# Loss of orthogonality in Gram–Schmidt and Cholesky QR

## Conventions and dimensionless groups

A block of $N$ orbitals in an orthonormal basis of $M>N$ functions is a complex $M\times N$ matrix $A$ of full rank, with columns $a_k$ and singular values $\sigma_1\ge\dots\ge\sigma_N$. Orthonormalisation factorises it as $A=QR$, with $R$ upper triangular. From here on $Q$ and $R$ are the computed factors and $\|\cdot\|$ is the spectral norm. The condition number and the loss of orthogonality are

$$\kappa=\sigma_1/\sigma_N,\qquad \omega=\|1-Q^\dagger Q\|.$$

Each real floating-point operation is taken to have a relative error of at most $u$, without overflow or underflow. Single precision has $u=2^{-24}$ = 5.96 × 10⁻⁸ and double precision has $u=2^{-53}$ = 1.11 × 10⁻¹⁶. The letter $c$ denotes a constant that depends polynomially on $M$ and $N$ but not on the entries of $A$. The expressions "of order" and "$\ll$" absorb such constants.

The factor $R$ carries the unit of $A$, the overlap matrix $S=A^\dagger A$ carries its square, and $Q$ is dimensionless. An error $u\sigma_1$ in $A$, measured against the smallest singular value $\sigma_N$, gives the group $u\kappa$. An error $u\sigma_1^2$ in $S$, measured against the smallest eigenvalue $\sigma_N^2$, gives the group $u\kappa^2$.

## Bounds for one pass

### Cholesky QR

Cholesky QR forms $S$, factorises it as $R^\dagger R$ and solves $QR=A$ for $Q$. While $\|Q\|$ is of order one, the backward-error bounds for inner products, Cholesky factorisation and triangular solution give

$$R^\dagger R=A^\dagger A+\Delta,\qquad QR=A+F,$$

with $\|\Delta\|\le cu\sigma_1^2$ and $\|F\|\le cu\sigma_1$. Substitution yields

$$Q^\dagger Q-1=(R^{-1})^\dagger\left(-\Delta+A^\dagger F+F^\dagger A+F^\dagger F\right)R^{-1}.$$

Define $\xi=\|\Delta\|/\sigma_N^2\le cu\kappa^2$ and $\varphi=\|F\|/\sigma_N\le cu\kappa$. For $\xi<1$ we have $\|R^{-1}\|^2\le1/[\sigma_N^2(1-\xi)]$ and $\|AR^{-1}\|^2\le1/(1-\xi)$, so

$$\omega\le\frac{\xi+2\varphi+\varphi^2}{1-\xi}=\xi+2\varphi+(\xi+\varphi)^2+\dots\tag{1}$$

Equality holds for $\Delta=-\xi\sigma_N^2ww^\dagger$ and $F=\varphi Aww^\dagger$, where $w$ is the unit right singular vector of $\sigma_N$. For $u\kappa^2\ll1$ the bound is of order $u\kappa^2$. It diverges as $\xi\to1$, where this $\Delta$ makes $S+\Delta$ singular.

### Classical Gram–Schmidt

Let $A'$, $Q'$ and $R'$ belong to the first $k-1$ columns, and put $G=Q'^\dagger Q'-1$. Classical Gram–Schmidt computes all projections from the original column, $r=Q'^\dagger a_k$, and sets $v=a_k-Q'r$ and $q_k=v/r_{kk}$. These steps give $QR=A+F$ with $F$ bounded as before. For $\|Q\|$ of order one, it follows that

$$R'^\dagger r=A'^\dagger a_k+O(u\sigma_1^2),$$

so the off-diagonal entries of $R^\dagger R$ match those of $S$ to order $u\sigma_1^2$. The Pythagorean choice $r_{kk}^2=\|a_k\|^2-\|r\|^2$ makes the diagonal entries match as well. With that choice, (1) holds and the loss is at most of order $u\kappa^2$.

For the choice $r_{kk}=\|v\|$, expansion of the norm gives

$$\|v\|^2=\|a_k\|^2-\|r\|^2+r^\dagger Gr.$$

The earlier loss $G$ then enters the diagonal of $\Delta$, so the premise of (1) does not follow for this variant.

### Modified Gram–Schmidt

Modified Gram–Schmidt subtracts one projection at a time and computes the next from the updated vector. By the theorem of Björck and Paige, its $R$ satisfies $\tilde QR=A+\tilde F$ for some $\tilde Q$ with orthonormal columns and $\|\tilde F\|\le cu\sigma_1$. Together with $QR=A+F$ this gives $Q-\tilde Q=(F-\tilde F)R^{-1}$.

For $\eta=cu\kappa<1$, the smallest singular value of $R$ is at least $\sigma_N(1-\eta)$. The distance $b=\|Q-\tilde Q\|$ is then at most $2\eta/(1-\eta)$, and

$$\omega\le2b+b^2\le\frac{4\eta}{(1-\eta)^2}=4\eta+8\eta^2+\dots\tag{2}$$

For $u\kappa\ll1$ the bound is of order $u\kappa$.

### Householder QR

Householder QR builds $Q$ by applying $N$ reflections to the first $N$ columns of the identity. Each application differs from a unitary map by a relative error of at most $cu$. Unitary maps preserve the norm of earlier errors, so $b\le(1+cu)^N-1$ and

$$\omega\le(1+cu)^{2N}-1=2Ncu+O(u^2).$$

This bound is of order $u$ and contains no $\kappa$.

## One repetition

**Repeating the whole factorisation.** If the first pass leaves $\omega<1$, the eigenvalues of $Q^\dagger Q$ lie between $1-\omega$ and $1+\omega$. Hence

$$\kappa(Q)^2\le\frac{1+\omega}{1-\omega}=1+2\omega+O(\omega^2).$$

A first pass with $\omega\le1/2$ hands the second pass a block with $\kappa(Q)^2\le3$, for which (1) and (2) are of order $u$. Sufficient conditions are $u\kappa^2\ll1$ for Cholesky QR and $u\kappa\ll1$ for modified Gram–Schmidt.

**Repeating column by column.** Here classical Gram–Schmidt projects each column twice and divides it by its computed norm before moving on. One projection acts on the overlaps as

$$Q'^\dagger(1-Q'Q'^\dagger)=-GQ'^\dagger.$$

The vector $v$ is a combination of the columns of a perturbed block $A+F$ in which the $k$th coefficient is one, so $\|v\|\ge\sigma_N(1-cu\kappa)$. Up to constants, the relative overlaps $\mu_1=\|Q'^\dagger v\|/\|v\|$ after the first projection and $\mu_2$ after the second obey

$$\mu_1\lesssim(\|G\|+cu)\kappa,\qquad \mu_2\lesssim\frac{\|G\|\mu_1+cu}{\sqrt{1-\mu_1^2}}.$$

If $\|G\|$ is of order $u$ and $u\kappa\ll1$, then $\mu_1\ll1$ and $\mu_2$ is of order $u$. Induction over the columns gives $\omega$ of order $u$.

| Method | Order of the one-pass bound | One repetition gives order $u$ if |
|---|---|---|
| Cholesky QR | $u\kappa^2$ | $u\kappa^2\ll1$ |
| Classical Gram–Schmidt | $u\kappa^2$ (Pythagorean diagonal) | $u\kappa\ll1$ (column by column) |
| Modified Gram–Schmidt | $u\kappa$ | $u\kappa\ll1$ |
| Householder QR | $u$ | none needed |

Setting $c=1$ defines the nominal crossovers $\kappa_*=u^{-1/2}$ and $\kappa_*=u^{-1}$. Another value of $c$ multiplies them by $c^{-1/2}$ and $c^{-1}$ respectively.

## Both sides of the crossovers in a three-column model

Take orthonormal vectors $e_1,e_2,e_3$ and the columns

$$a_1=e_1,\qquad a_2=e_1+te_2,\qquad a_3=e_1+te_3,\qquad t>0.$$

The eigenvalues of $S$ are $t^2$ and the two roots of $\lambda^2-(3+t^2)\lambda+t^2=0$, which enclose $t^2$. Therefore

$$\kappa=\frac{3+t^2+\sqrt{(3+t^2)^2-4t^2}}{2t}=\frac3t+\frac{2t}3+O(t^3).$$

In this model one quantity carries a relative error $0<\delta\ll1$, and every other operation is free of rounding. Both Gram–Schmidt variants divide by the norm of the remainder. Relations written with $\kappa$ assume $t\ll1$.

**Modified Gram–Schmidt.** Let $r_{12}$ come out as $1-\delta$. Then $q_1=e_1$ and $q_2=(\delta e_1+te_2)/\sqrt{\delta^2+t^2}$. Removing $q_1$ from $a_3$ leaves $te_3$, which is orthogonal to $q_2$. The loss equals the remaining overlap,

$$\omega=s=q_1^\dagger q_2=\frac{y}{\sqrt{1+y^2}},\qquad y=\frac\delta t\simeq\frac{\delta\kappa}3.$$

For small $y$, $s=y-y^3/2+\dots$, and for large $y$, $s=1-1/(2y^2)+\dots$. The crossover $y=1$ lies at $\kappa\simeq3/\delta$.

**Classical Gram–Schmidt.** With the same error, $r_{23}=q_2^\dagger a_3=s$, and the remainder is $te_3-sq_2$. Normalising it divides the earlier error by a small length a second time:

$$\omega\ge p=|q_2^\dagger q_3|=\frac{x}{\sqrt{1+(1+t^2)x^2}},\qquad x=\frac\delta{t^2}\simeq\frac{\delta\kappa^2}9.$$

For small $x$, $p=x-(1+t^2)x^3/2+\dots$. For large $x$,

$$p=\frac1{\sqrt{1+t^2}}\left[1-\frac1{2(1+t^2)x^2}+\dots\right],$$

so $q_2$ and $q_3$ become nearly collinear. The crossover $x=1$ lies at $\kappa\simeq3/\sqrt\delta$.

**Cholesky QR.** Let $S_{11}$ come out as $1-\delta$, so that $\Delta=-\delta e_1e_1^\dagger$. The matrix $Q^\dagger Q$ is similar to $(S+\Delta)^{-1}S$, and the Sherman–Morrison formula gives

$$\omega=\frac z{1-z}=z+z^2+\dots,\qquad z=\delta\,(S^{-1})_{11}=\delta\left(1+\frac2{t^2}\right)\simeq\frac{2\delta\kappa^2}9.$$

Since $\det(S+\Delta)=t^4(1-z)$, the factorisation breaks down for $z\ge1$, that is, from $\kappa\simeq3/\sqrt{2\delta}$ onwards.

The overlap $p$ of classical Gram–Schmidt grows as $\kappa^2$ and levels off at one near $\kappa=3/\sqrt\delta$, whereas the loss $s$ of modified Gram–Schmidt grows only as $\kappa$ and levels off near $3/\delta$. Both are plotted against $\kappa\simeq3/t$, with $\delta$ fixed at the double-precision $u$ = 1.11 × 10⁻¹⁶. The two points for Cholesky QR, at $t$ = 10⁻³ and 10⁻⁶, lie a factor of two above the classical curve, and its breakdown at $\kappa$ = 2.01 × 10⁸ comes just before the classical crossover.

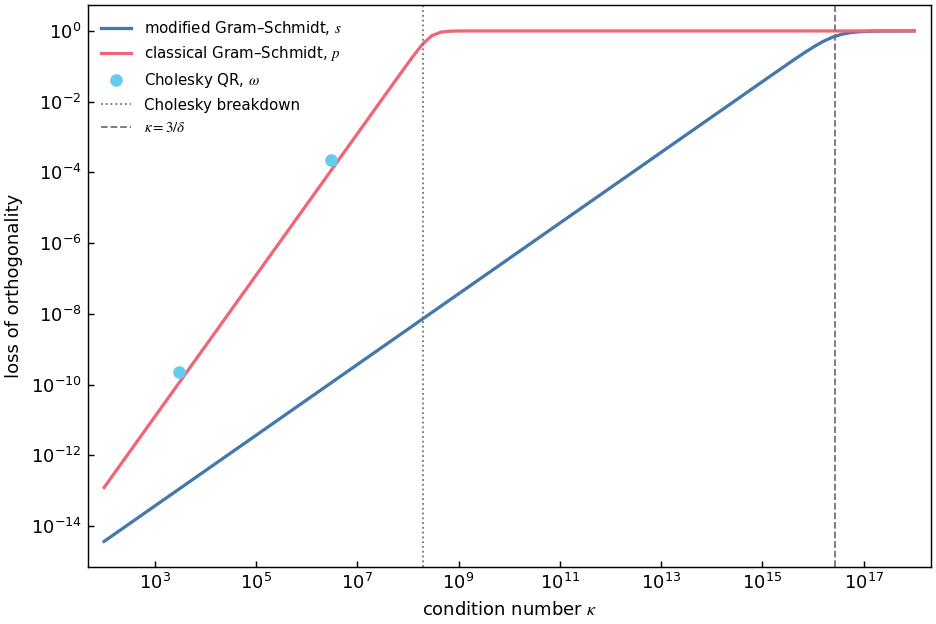

With $\delta$ equal to the double-precision $u$, the three formulas give:

| $t$ | $\kappa$ | Modified, $s$ | Classical, $p$ | Cholesky, $\omega$ |
|---|---|---|---|---|
| 10⁻³ | 3000 | 1.11 × 10⁻¹³ | 1.11 × 10⁻¹⁰ | 2.22 × 10⁻¹⁰ |
| 10⁻⁶ | 3.00 × 10⁶ | 1.11 × 10⁻¹⁰ | 1.11 × 10⁻⁴ | 2.22 × 10⁻⁴ |
| 10⁻⁹ | 3.00 × 10⁹ | 1.11 × 10⁻⁷ | 1.00 | breakdown |

## Random starting orbitals for MgO

### The unfiltered block

Model rock-salt MgO by a cube of assumed edge $L$ = 4.2 Å holding four formula units, each of volume $\Omega=L^3/4$. Assume $\nu$ = 4 occupied orbitals per formula unit and a plane-wave cutoff $E_c=\hbar^2k_c^2/2m_e$ = 600 eV. The numbers that follow belong to this model.

A supercell of $n$ formula units has $N=n\nu$ orbitals. Counting plane waves by the volume of the cutoff sphere gives $M=n\Omega k_c^3/6\pi^2$. The aspect ratio is independent of $n$:

$$\gamma=\frac NM=\left(\frac{E_1}{E_c}\right)^{3/2},\qquad E_1=\frac{\hbar^2}{2m_e}\left(\frac{6\pi^2\nu}{\Omega}\right)^{2/3}.$$

Let the starting block $A_0$ have independent complex Gaussian entries of zero mean and unit mean square modulus. For large $M$ and $N$ at fixed $\gamma<1$, the Bai–Yin theorem places the extreme singular values at the Marchenko–Pastur edges $\sqrt M\pm\sqrt N$. Its condition number is then

$$\kappa_0=\frac{1+\sqrt\gamma}{1-\sqrt\gamma}.$$

For $E_c\gg E_1$ this is $1+2\sqrt\gamma+2\gamma+\dots$. As $E_c$ falls towards $E_1$, it grows as $4/(1-\gamma)-2+O(1-\gamma)$.

The model has $E_1$ = 20.8 eV, $\gamma$ = 0.00647 and $\kappa_0$ = 1.17. The groups $u$, $u\kappa_0$ and $u\kappa_0^2$ lie within a factor of two of each other, so every bound in the first table is of order $u$ after one pass.

Cell size enters through $c$. An inner product of length $M$ errs by at most order $Mu\|a_j\|\|a_k\|$, so forming $S$ contributes at most order $MNu\sigma_1^2$ to $\|\Delta\|$. With $c=MN$, the Cholesky crossover $(MNu)^{-1/2}$ falls as $1/n$. For $n$ = 32, with $N$ = 128 and $M$ = 1.98 × 10⁴, it lies at 5.96 × 10⁴ in double precision.

### The filtered block

Now let a fixed Hamiltonian $H$, with eigenvalues $\varepsilon_1\le\dots\le\varepsilon_M$, act on the block before orthonormalisation:

$$A=e^{-\tau(H-\varepsilon_1)}A_0.$$

The filter is taken to be free of rounding, and $\tau\ge0$ is an inverse energy. The occupied width $W=\varepsilon_N-\varepsilon_1$ and the gap $E_g=\varepsilon_{N+1}-\varepsilon_N$ supply the groups $\tau W$ and $\tau E_g$. We assume $W$ = 20 eV and set $E_g$ to the compiled MgO value of 7.83 eV (Miglio 2020).

In the eigenbasis of $H$ the filter multiplies row $i$ by $d_i=e^{-\tau(\varepsilon_i-\varepsilon_1)}$. Let $B$ be the $N\times N$ block of occupied rows of $A_0$. Deleting rows cannot raise a singular value, so the product inequalities for singular values give $d_i\sigma_N(B)\le\sigma_i(A)\le d_i\sigma_1(A_0)$ for $i\le N$. Thus

$$\frac{e^{\tau W}}C\le\kappa\le Ce^{\tau W},\qquad C=\frac{\sigma_1(A_0)}{\sigma_N(B)}.\tag{3}$$

For small $\tau$, the inequality $\sigma_N(A)\ge d_M\sigma_N(A_0)$ gives $\kappa/\kappa_0\le1+\tau(\varepsilon_M-\varepsilon_1)+O(\tau^2)$. For $\tau W\gg\ln C$, (3) gives $\ln\kappa\simeq\tau W$, with a correction of at most $\ln C$ in magnitude.

Let $\theta$ be the largest principal angle between the span of $A$ and the occupied subspace. In terms of the occupied rows $A_o$ and the unoccupied rows $A_u$,

$$\tan\theta=\|A_uA_o^{-1}\|\le e^{-\tau E_g}\tan\theta_0\le Ce^{-\tau E_g},\tag{4}$$

where $\theta_0$ is the angle at $\tau=0$.

The Gaussian distribution is unitarily invariant, so $B$ is Gaussian too. The eigenvalues of $B^\dagger B$ have the Wishart density, proportional to $\prod_{i<j}(\lambda_i-\lambda_j)^2e^{-\sum_i\lambda_i}$. Shifting all of them by $\lambda$ shows that the smallest exceeds $\lambda$ with probability $e^{-N\lambda}$. With its median $(\ln2)/N$ and the upper edge for $\sigma_1(A_0)$, the median of $C$ for large $M$ and $N$ is

$$C=(\sqrt M+\sqrt N)\sqrt{N/\ln2}.$$

This is proportional to $n$ and equals 2060 for the supercell above. The random-start numbers below use this median, so the bounds they express hold for the half of the starts whose $C$ does not exceed it.

### Where the filter meets the crossovers

By (3), $\kappa$ is below $\kappa_*$ for $\tau<\tau_-$ and above it for $\tau>\tau_+$, where

$$\tau_\pm=\frac{\ln\kappa_*\pm\ln C}W.$$

With the median $C$, doubling the cell lowers $\tau_-$ by $(\ln2)/W$.

For a later step that starts from an orthonormal block, $C=1/\cos\theta_0=1+\theta_0^2/2+\dots$, and (3) closes to $\kappa=e^{\tau W}$ as $\theta_0\to0$. By (4), filtering up to $\kappa_*$ in this limit multiplies $\tan\theta$ by at most $g=\kappa_*^{-E_g/W}$, where $\theta$ belongs to the unrounded block $A$ before orthonormalisation. For this block, reaching $\kappa=u^{-1}$ takes twice the $\tau$ needed to reach $\kappa=u^{-1/2}$, and squares $g$.

| Precision and crossover | $\kappa_*$ | $\tau_-$ (1/eV), random start | $\tau_+$ (1/eV), random start | $g$ for $A$, later step |
|---|---|---|---|---|
| Single, $u^{-1/2}$ | 4096 | 0.0342 | 0.798 | 0.0385 |
| Single, $u^{-1}$ | 1.68 × 10⁷ | 0.450 | 1.21 | 0.00148 |
| Double, $u^{-1/2}$ | 9.49 × 10⁷ | 0.537 | 1.30 | 7.53 × 10⁻⁴ |
| Double, $u^{-1}$ | 9.01 × 10¹⁵ | 1.46 | 2.22 | 5.67 × 10⁻⁷ |

From the random start, (4) guarantees $\tan\theta\le\rho$ at $\tau=\ln(C/\rho)/E_g$. For $\rho$ = 0.001 and the median $C$ this is $\tau$ = 1.86 eV$^{-1}$. For the starts whose $C$ does not exceed the median, (4) then gives $\tan\theta\le\rho$ and (3) gives a condition number of at least 6.53 × 10¹². That exceeds the double-precision crossover $u^{-1/2}$. To keep the premise $u\kappa^2\ll1$ of repeated Cholesky QR for these starts, this filter has to be split into shorter steps with an orthonormalisation after each.